\section*{Counting statistics of multiple ionisation from a Slater determinant}

When $N$ electrons occupy one Slater determinant, the probabilities $P_k$ that $k$ of them have left the parent system follow from one $N\times N$ matrix, the overlap matrix $S$ of the orbitals over the outer region. We derive the generating function of the $P_k$, identify the eigenvalues of $S$ as independent escape probabilities, and evaluate the distribution for a model of Na$_9^+$ in a femtosecond pulse.

\subsection*{Premises and conventions}

We write $x=(\mathbf r,\sigma)$ for position and spin, and $\int dx$ for the integral over space together with the sum over spin. The unit matrix is $\mathbf 1$, and $e>0$ is the elementary charge.

\textbf{Premise 1: the state.} The Kohn--Sham (KS) state is a single determinant of $N$ spin orbitals,
\begin{equation}
\Phi(x_1,\dots,x_N,t)=\frac{1}{\sqrt{N!}}\sum_{\pi}\operatorname{sgn}\pi\,\prod_{i=1}^{N}\varphi_{\pi(i)}(x_i,t),
\label{eq:slater}
\end{equation}
where $\pi$ runs over the permutations of $1,\dots,N$.

\textbf{Premise 2: the dynamics.} The orbitals are orthonormal at $t=0$ and obey $i\hbar\,\partial_t\varphi_j=\hat h(t)\varphi_j$ with one self-adjoint KS Hamiltonian for all $j$. This Hamiltonian may contain the laser field and may depend on the density. Self-adjointness gives
\begin{equation}
\frac{d}{dt}\langle\varphi_i|\varphi_j\rangle=\frac{i}{\hbar}\Big(\langle\hat h\varphi_i|\varphi_j\rangle-\langle\varphi_i|\hat h\varphi_j\rangle\Big)=0,
\label{eq:ortho}
\end{equation}
so the orbitals stay orthonormal. We now fix the time of observation and drop the argument $t$.

\textbf{Premise 3: the count.} Space is divided into an inner region, which contains the ions, and an outer region. The indicator $\theta(\mathbf r)$ is 1 in the outer region and 0 in the inner one, for both spins. By convention an electron found in the outer region counts as emitted, and $P_k$ is the probability of finding $k$ electrons outside and $N-k$ inside.

The overlap matrix over the outer region is defined by
\begin{equation}
S_{ij}=\int dx\,\theta(\mathbf r)\,\varphi_i^*(x)\,\varphi_j(x).
\label{eq:S}
\end{equation}
By orthonormality, the overlap matrix over the inner region is $\mathbf 1-S$.

\subsection*{Step 1: the generating function as an expectation value}

A configuration $(x_1,\dots,x_N)$ has $K=\sum_i\theta(\mathbf r_i)$ electrons in the outer region. By the Born rule, $P_k$ is the integral of $|\Phi|^2$ over the configurations with $K=k$. These sets, for $k=0,\dots,N$, are disjoint and cover configuration space. Weighting each with $z^k$, where $z$ is a complex variable and $z^0=1$, gives
\begin{equation}
G(z)\equiv\sum_{k=0}^{N}P_k z^k=\int dx_1\cdots dx_N\,|\Phi|^2\,z^{K}.
\label{eq:Gdef}
\end{equation}
Since $\theta$ is either 0 or 1, we have $z^{\theta}=1+(z-1)\theta$, and therefore
\begin{equation}
z^{K}=\prod_{i=1}^{N}\big[1+(z-1)\,\theta(\mathbf r_i)\big].
\label{eq:zK}
\end{equation}
The weight is thus a product of one-electron factors.

\subsection*{Step 2: reduction to a determinant}

Insert \eqref{eq:slater} for $\Phi^*$ and for $\Phi$ in \eqref{eq:Gdef}, with permutations $\pi$ and $\rho$, and use \eqref{eq:zK}. Each term factorises into $N$ one-electron integrals of the form
\begin{equation}
M_{ij}=\int dx\,\varphi_i^*\,\big[1+(z-1)\theta\big]\,\varphi_j=\delta_{ij}+(z-1)S_{ij},
\label{eq:M}
\end{equation}
where the second equality uses orthonormality and \eqref{eq:S}. Hence
\begin{equation}
G(z)=\frac{1}{N!}\sum_{\pi,\rho}\operatorname{sgn}\pi\,\operatorname{sgn}\rho\,\prod_{i=1}^{N}M_{\pi(i)\,\rho(i)}.
\label{eq:double}
\end{equation}
Relabel the factors by $j=\pi(i)$ and set $\mu=\rho\circ\pi^{-1}$. The product becomes $\prod_j M_{j\,\mu(j)}$, and the two signs combine to $\operatorname{sgn}\mu$. At fixed $\pi$, the permutation $\mu$ takes every value once as $\rho$ does. The sum over $\rho$ is therefore the same for each of the $N!$ choices of $\pi$, which cancels the prefactor. What remains is the Leibniz formula $\sum_\mu\operatorname{sgn}\mu\prod_jM_{j\,\mu(j)}=\det M$, so that
\begin{equation}
\boxed{\;\sum_{k=0}^{N}P_kz^k=\det\big[\mathbf 1+(z-1)S\big].\;}
\label{eq:main}
\end{equation}
The derivation used Premises 1--3 and no expansion in the field, so \eqref{eq:main} holds for any field strength and any choice of outer region. Setting $z=1$ gives $\sum_kP_k=1$. The constant term gives $P_0=\det(\mathbf 1-S)$, and the coefficient of $z^N$ gives $P_N=\det S$.

\subsection*{Step 3: independent escape probabilities}

The matrix $S$ is Hermitian because $\theta$ is real. For a column vector $v$ of unit length, the function $\psi=\sum_jv_j\varphi_j$ is normalised, and
\begin{equation}
v^\dagger Sv=\int dx\,\theta\,|\psi|^2
\end{equation}
lies between 0 and 1. By the spectral theorem there is a unitary matrix $U$ with $U^\dagger SU=\operatorname{diag}(s_1,\dots,s_N)$, and choosing $v$ as an eigenvector shows that $0\le s_j\le1$. A determinant is unchanged by this similarity transformation, so \eqref{eq:main} becomes
\begin{equation}
G(z)=\prod_{j=1}^{N}\big(1-s_j+s_jz\big).
\label{eq:product}
\end{equation}
Each factor is the generating function of a variable that equals 1 with probability $s_j$ and 0 otherwise. Generating functions of independent variables multiply, so $k$ is distributed as the number of successes in $N$ independent trials with probabilities $s_j$. Collecting the coefficient of $z^k$ gives
\begin{equation}
P_k=\sum_{|J|=k}\;\prod_{j\in J}s_j\prod_{j\notin J}(1-s_j),
\label{eq:Pk}
\end{equation}
where $J$ runs over the subsets of $\{1,\dots,N\}$ with $k$ members.

To find the orbitals to which these trials belong, define $\tilde\varphi_j=\sum_i\varphi_iU_{ij}$. Their determinant is $(\det U)\,\Phi$, which is the same state up to a phase. Their overlaps are $s_j\delta_{ij}$ over the outer region and $(1-s_j)\delta_{ij}$ over the inner region. We can therefore write
\begin{equation}
\tilde\varphi_j=\sqrt{1-s_j}\,f_j+\sqrt{s_j}\,g_j,\qquad
f_j=\frac{(1-\theta)\tilde\varphi_j}{\sqrt{1-s_j}},\qquad
g_j=\frac{\theta\,\tilde\varphi_j}{\sqrt{s_j}},
\label{eq:split}
\end{equation}
omitting the term of zero weight if $s_j$ is 0 or 1. The inner functions $f_j$ and the outer functions $g_j$ together form an orthonormal set, since $\theta(1-\theta)=0$.

A determinant is linear in each orbital, so \eqref{eq:split} expands the state into orthonormal determinants, one for each subset $J$, built from $g_j$ for $j\in J$ and $f_j$ for $j\notin J$. Such a determinant has $|J|$ electrons outside, and its squared amplitude is the corresponding term of \eqref{eq:Pk}. Thus $s_j$ is the escape probability of the rotated orbital $\tilde\varphi_j$, and different rotated orbitals escape independently.

\subsection*{Step 4: mean and variance}

Put $z=e^\lambda$ with real $\lambda$. By \eqref{eq:Gdef} and $G(1)=1$, the first two derivatives of $\ln G(e^\lambda)$ at $\lambda=0$ are the mean $\langle k\rangle$ and the variance $\langle k^2\rangle-\langle k\rangle^2$. Differentiating the logarithm of \eqref{eq:product} gives
\begin{equation}
\frac{d\ln G}{d\lambda}=\sum_jq_j,\qquad
\frac{d^2\ln G}{d\lambda^2}=\sum_jq_j(1-q_j),\qquad
q_j=\frac{s_je^\lambda}{1-s_j+s_je^\lambda}.
\end{equation}
At $\lambda=0$ we have $q_j=s_j$. The sums of $s_j$ and of $s_j^2$ are the traces of $S$ and $S^2$, so
\begin{equation}
\boxed{\;\langle k\rangle=\operatorname{tr}S,\qquad
\operatorname{Var}k=\operatorname{tr}S-\operatorname{tr}S^2.\;}
\label{eq:moments}
\end{equation}
The Cauchy--Schwarz inequality gives $\operatorname{tr}S^2\ge(\operatorname{tr}S)^2/N$, and hence
\begin{equation}
\operatorname{Var}k\le\langle k\rangle\left(1-\frac{\langle k\rangle}{N}\right).
\label{eq:bound}
\end{equation}
The variance cannot exceed that of a binomial distribution with the same $N$ and the same mean.

\subsection*{Three consequences}

\textbf{Closed shells.} Let each of $N/2$ spatial orbitals be occupied with both spins. Because $\theta$ does not act on spin, $S$ consists of two copies of the spatial overlap matrix $\bar S$, and
\begin{equation}
G(z)=\Big(\det\big[\mathbf 1+(z-1)\bar S\big]\Big)^2.
\label{eq:spin}
\end{equation}

\textbf{Off-diagonal overlaps.} The diagonal element $S_{jj}$ is the norm that the propagated orbital $\varphi_j$ has in the outer region. Treating these norms as independent probabilities defines a comparison distribution $P_k^{\rm diag}$ through
\begin{equation}
G^{\rm diag}(z)=\prod_j\big(1-S_{jj}+S_{jj}z\big).
\label{eq:diag}
\end{equation}
By Step 4 its mean is again $\operatorname{tr}S$, and its variance is $\operatorname{tr}S-\sum_jS_{jj}^2$. Since $\operatorname{tr}S^2=\sum_{i,j}|S_{ij}|^2$,
\begin{equation}
\operatorname{Var}^{\rm diag}k-\operatorname{Var}k=\sum_{i\ne j}|S_{ij}|^2.
\label{eq:excess}
\end{equation}
Dropping nonzero off-diagonal overlaps therefore preserves the mean and overestimates the variance.

\textbf{Relation to the interacting system.} With the density $n(\mathbf r)=\sum_{j,\sigma}|\varphi_j|^2$, the mean is $\operatorname{tr}S=\int d^3r\,\theta\,n$. The same integral gives the mean in any $N$-electron state, because $K$ is a sum of one-electron terms. If the KS density equals the interacting density, the two means agree.

For the higher moments, consider two electrons in a spin singlet, with normalised spatial functions $f$ inside and $g$ outside, and $0<s<1$. The spatial wave functions
\begin{equation}
\begin{aligned}
\Psi_1&=\prod_{i=1}^{2}\big[\sqrt{1-s}\,f(\mathbf r_i)+\sqrt{s}\,g(\mathbf r_i)\big],\\
\Psi_2&=\sqrt{1-s}\,f(\mathbf r_1)f(\mathbf r_2)+\sqrt{s}\,g(\mathbf r_1)g(\mathbf r_2)
\end{aligned}
\end{equation}
both have the density $2(1-s)|f|^2+2s|g|^2$, since $f$ and $g$ have disjoint supports. The first belongs to a determinant and has variance $2s(1-s)$. The second has $(P_0,P_1,P_2)=(1-s,\,0,\,s)$ and variance $4s(1-s)$. Equal densities at the time of observation thus do not imply equal $P_k$, and \eqref{eq:main} is a statement about the KS determinant.

\subsection*{Illustration: a model of Na$_9^+$ in a femtosecond pulse}

We assign one active electron to each sodium atom, so Na$_9^+$ has $N=8$. We assume that these electrons initially fill, with both spins, four orthonormal spatial functions $\chi_a$ that vanish in the outer region. One is a $1s$ function and three are $1p$ functions, with $1p_\parallel$ along the laser polarisation and two $1p_\perp$ across it. Their energies $\varepsilon_a$ are held fixed, and the inner part of each orbital is assumed to stay in their span:
\begin{equation}
(1-\theta)\,\varphi_j=\sum_a\chi_a\,e^{-i\varepsilon_at/\hbar}\,C_{aj}(t),\qquad C(0)=\mathbf 1.
\end{equation}
The inner overlap matrix is then $C^\dagger C$, so $\bar S=\mathbf 1-C^\dagger C$.

The field is $E_0\sin\omega t$ for $0\le t\le\tau$, with $\hbar\omega=\varepsilon_{1p}-\varepsilon_{1s}$. It couples $1s$ to $1p_\parallel$ through a real dipole length $d$, which defines the Rabi frequency $\Omega=eE_0d/\hbar$. The model replaces the couplings $\hbar\Omega\sin(\omega t)\,e^{\pm i\omega t}$ by their cycle averages $\pm i\hbar\Omega/2$, with the upper sign for the transition $1s\to1p_\parallel$. We further assume that during the pulse each $1p$ function loses probability to the outer region at a constant rate $\Gamma$, that $1s$ has no direct loss, and that nothing returns.

The two $1p_\perp$ amplitudes then decay as $e^{-\Gamma t/2}$, and each contributes the eigenvalue
\begin{equation}
s_\perp=1-e^{-\Gamma\tau}
\label{eq:sperp}
\end{equation}
to $\bar S$ at the end of the pulse. The block $C_\parallel$ of $C$, in the order $(1s,1p_\parallel)$, obeys
\begin{equation}
\frac{dC_\parallel}{dt}=\Big(B-\frac{\Gamma}{4}\mathbf 1\Big)C_\parallel,\qquad
B=\begin{pmatrix}\Gamma/4&-\Omega/2\\ \Omega/2&-\Gamma/4\end{pmatrix}.
\end{equation}
We take $\Omega>\Gamma/2$, so that $B^2=-w^2\mathbf 1$ with real $w=\sqrt{\Omega^2/4-\Gamma^2/16}$. Summing the even and odd terms of the exponential series gives
\begin{equation}
C_\parallel(\tau)=e^{-\Gamma\tau/4}\Big(\mathbf 1\cos w\tau+B\,\frac{\sin w\tau}{w}\Big).
\label{eq:C}
\end{equation}
With $u=\Gamma\sin(w\tau)/(4w)$, the matrix $C_\parallel^\dagger C_\parallel$ has trace $2e^{-\Gamma\tau/2}(1+2u^2)$ and determinant $e^{-\Gamma\tau}$. These two invariants fix its eigenvalues, and the remaining eigenvalues of $\bar S$ are
\begin{equation}
s_\pm=1-e^{-\Gamma\tau/2}\big(\sqrt{1+u^2}\mp u\big)^2.
\label{eq:spm}
\end{equation}
Equation \eqref{eq:spin} becomes
\begin{equation}
G(z)=(1-s_++s_+z)^2\,(1-s_-+s_-z)^2\,(1-s_\perp+s_\perp z)^4.
\label{eq:Gmodel}
\end{equation}
Because $(1-s_+)(1-s_-)=e^{-\Gamma\tau}$, the probability of no emission is $P_0=e^{-6\Gamma\tau}$, independent of $\Omega$.

We take a pulse with $\tau=20$~fs and $E_0=0.5$~V/nm, and the assumed model parameters $d=0.2$~nm and $\Gamma=0.04$~fs$^{-1}$. All numbers below are results of this model. They start from $\Omega\tau=3.04$ and $u=0.133$, and \eqref{eq:C} gives
\begin{equation}
\bar S_\parallel=\mathbf 1-C_\parallel^\dagger C_\parallel=
\begin{pmatrix} 0.2946 & 0.1788 \\ 0.1788 & 0.3176 \end{pmatrix}.
\end{equation}
The escape probabilities are $s_+=0.4854$, $s_-=0.1269$ and $s_\perp=0.5507$. Expanding \eqref{eq:Gmodel} and \eqref{eq:diag} in powers of $z$ yields the two distributions, where emission of $k$ electrons leaves the cluster with charge $(k+1)e$.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & charge in units of $e$ & $P_k$ & $P_k^{\rm diag}$ \\
\hline
0 & 1 & 0.00823 & 0.00944 \\
1 & 2 & 0.05826 & 0.06297 \\
2 & 3 & 0.17399 & 0.17791 \\
3 & 4 & 0.28335 & 0.27720 \\
4 & 5 & 0.27086 & 0.25985 \\
5 & 6 & 0.15171 & 0.14988 \\
6 & 7 & 0.04656 & 0.05200 \\
7 & 8 & 0.00668 & 0.00995 \\
8 & 9 & 0.00035 & 0.00081 \\
\hline
\end{tabular}
\end{center}

The most probable outcome is $k=3$, which leaves Na$_9^{4+}$. Equation \eqref{eq:moments} gives $\langle k\rangle=3.427$ and $\operatorname{Var}k=1.711$, below the bound 1.959 of \eqref{eq:bound}. The diagonal distribution has the same mean and the variance 1.839. Its excess of 0.128 is four times the square of the off-diagonal element of $\bar S_\parallel$, because each spin contributes two terms to \eqref{eq:excess}. In this model, dropping the off-diagonal overlaps overestimates $P_0$ by a factor of 1.15 and $P_8$ by a factor of 2.31.

The plot below shows $\operatorname{Var}k$, $\operatorname{Var}^{\rm diag}k$ and the binomial bound \eqref{eq:bound} as functions of $E_0$, at fixed $\tau=20$~fs, $d=0.2$~nm and $\Gamma=0.04$~fs$^{-1}$. Both variances stay below the bound, and the gap between them is the off-diagonal sum \eqref{eq:excess}. This gap closes at $E_0=1.04$~V/nm, where $w\tau=\pi$: the pulse then drives one full Rabi cycle, and \eqref{eq:C} makes $\bar S_\parallel$ proportional to the unit matrix.

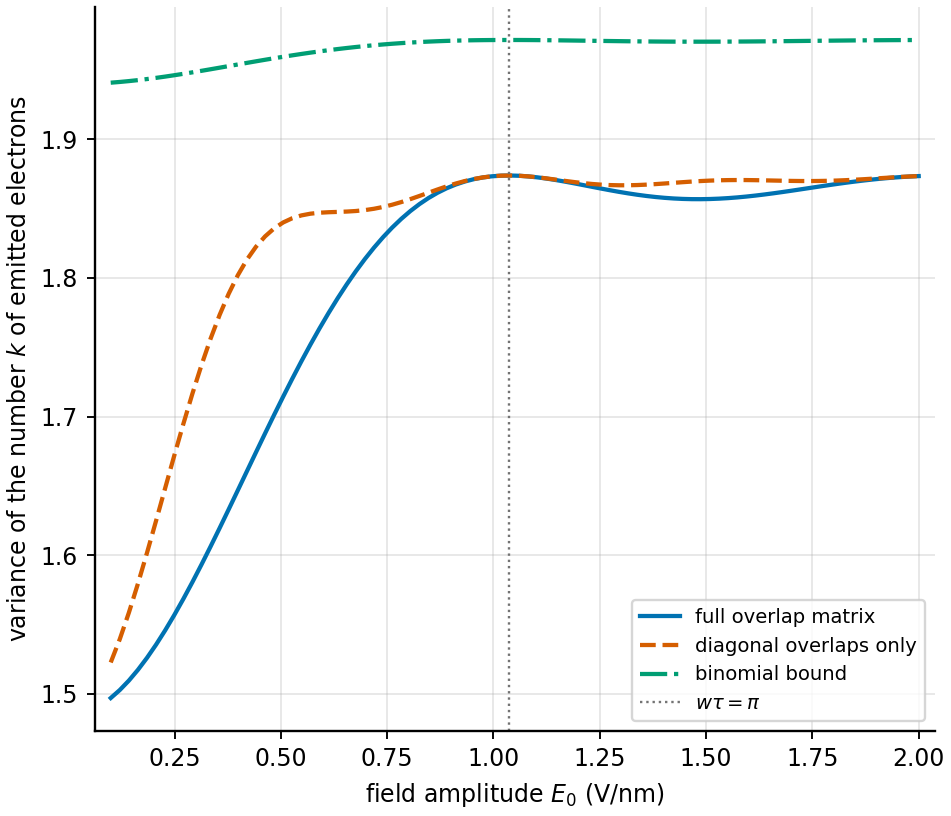

